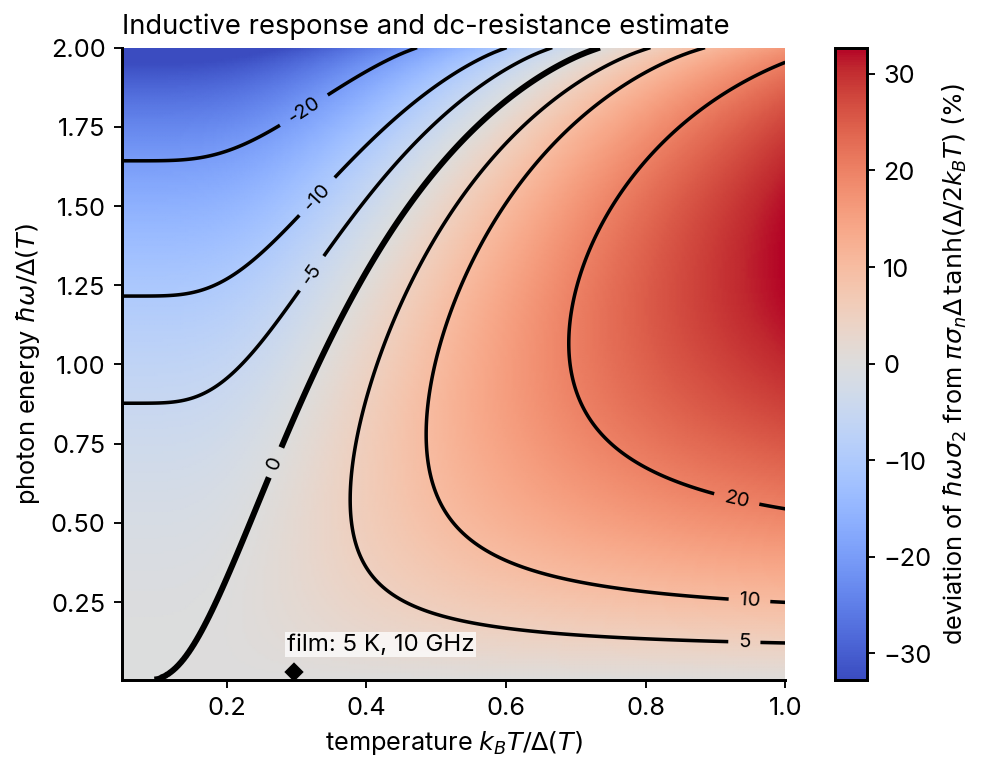

A superconducting film's inductance is measured with microwaves, its normal-state resistance with a dc current above the transition. This map shows how well the second predicts the first. It is calculated for a weak-coupling s-wave superconductor in the dirty limit, where scattering is much faster than $\Delta/\hbar$.

**1. Decode the colour.** The inductive response is $\hbar\omega\sigma_2$, with $\sigma_2$ the imaginary part of the conductivity at angular frequency $\omega$. The estimate is $\pi\sigma_n\Delta\tanh(\Delta/2k_BT)$, with $\sigma_n$ the normal-state conductivity and $\Delta$ the gap at temperature $T$. Red means that the estimate is too low.

**2. Find where agreement lasts.** On the thick line the error merely changes sign, so a shift in frequency brings it back. Along the bottom edge it fades at every temperature drawn. Follow the 5 line to the right edge: its height there is the photon energy below which the estimate holds within 5% across the whole map.

**3. Turn contour spacing into a power law.** On the right edge, compare the heights of the 5 and 10 lines: doubling the error takes about twice the frequency, so the error grows linearly. On the left edge, divide the height of the −10 line by that of the −5 line. The ratio is close to $\sqrt2$, the mark of a quadratic error. Cooling removes the linear term, which comes from thermally excited quasiparticles.

**4. Use the safe region.** The diamond is a model film with sheet resistance $R_\square=100\ \Omega$ and $\Delta=1.45$ meV. It lies far below the 5 line's lowest point, so dc data give its sheet inductance:

$$L_\square\approx\frac{\hbar R_\square}{\pi\Delta\tanh(\Delta/2k_BT)}\approx15\ \text{pH}.$$

This holds for a film much thinner than the penetration depth. The map tests only the frequency error, about 0.3% here; a finite scattering time can easily cost more.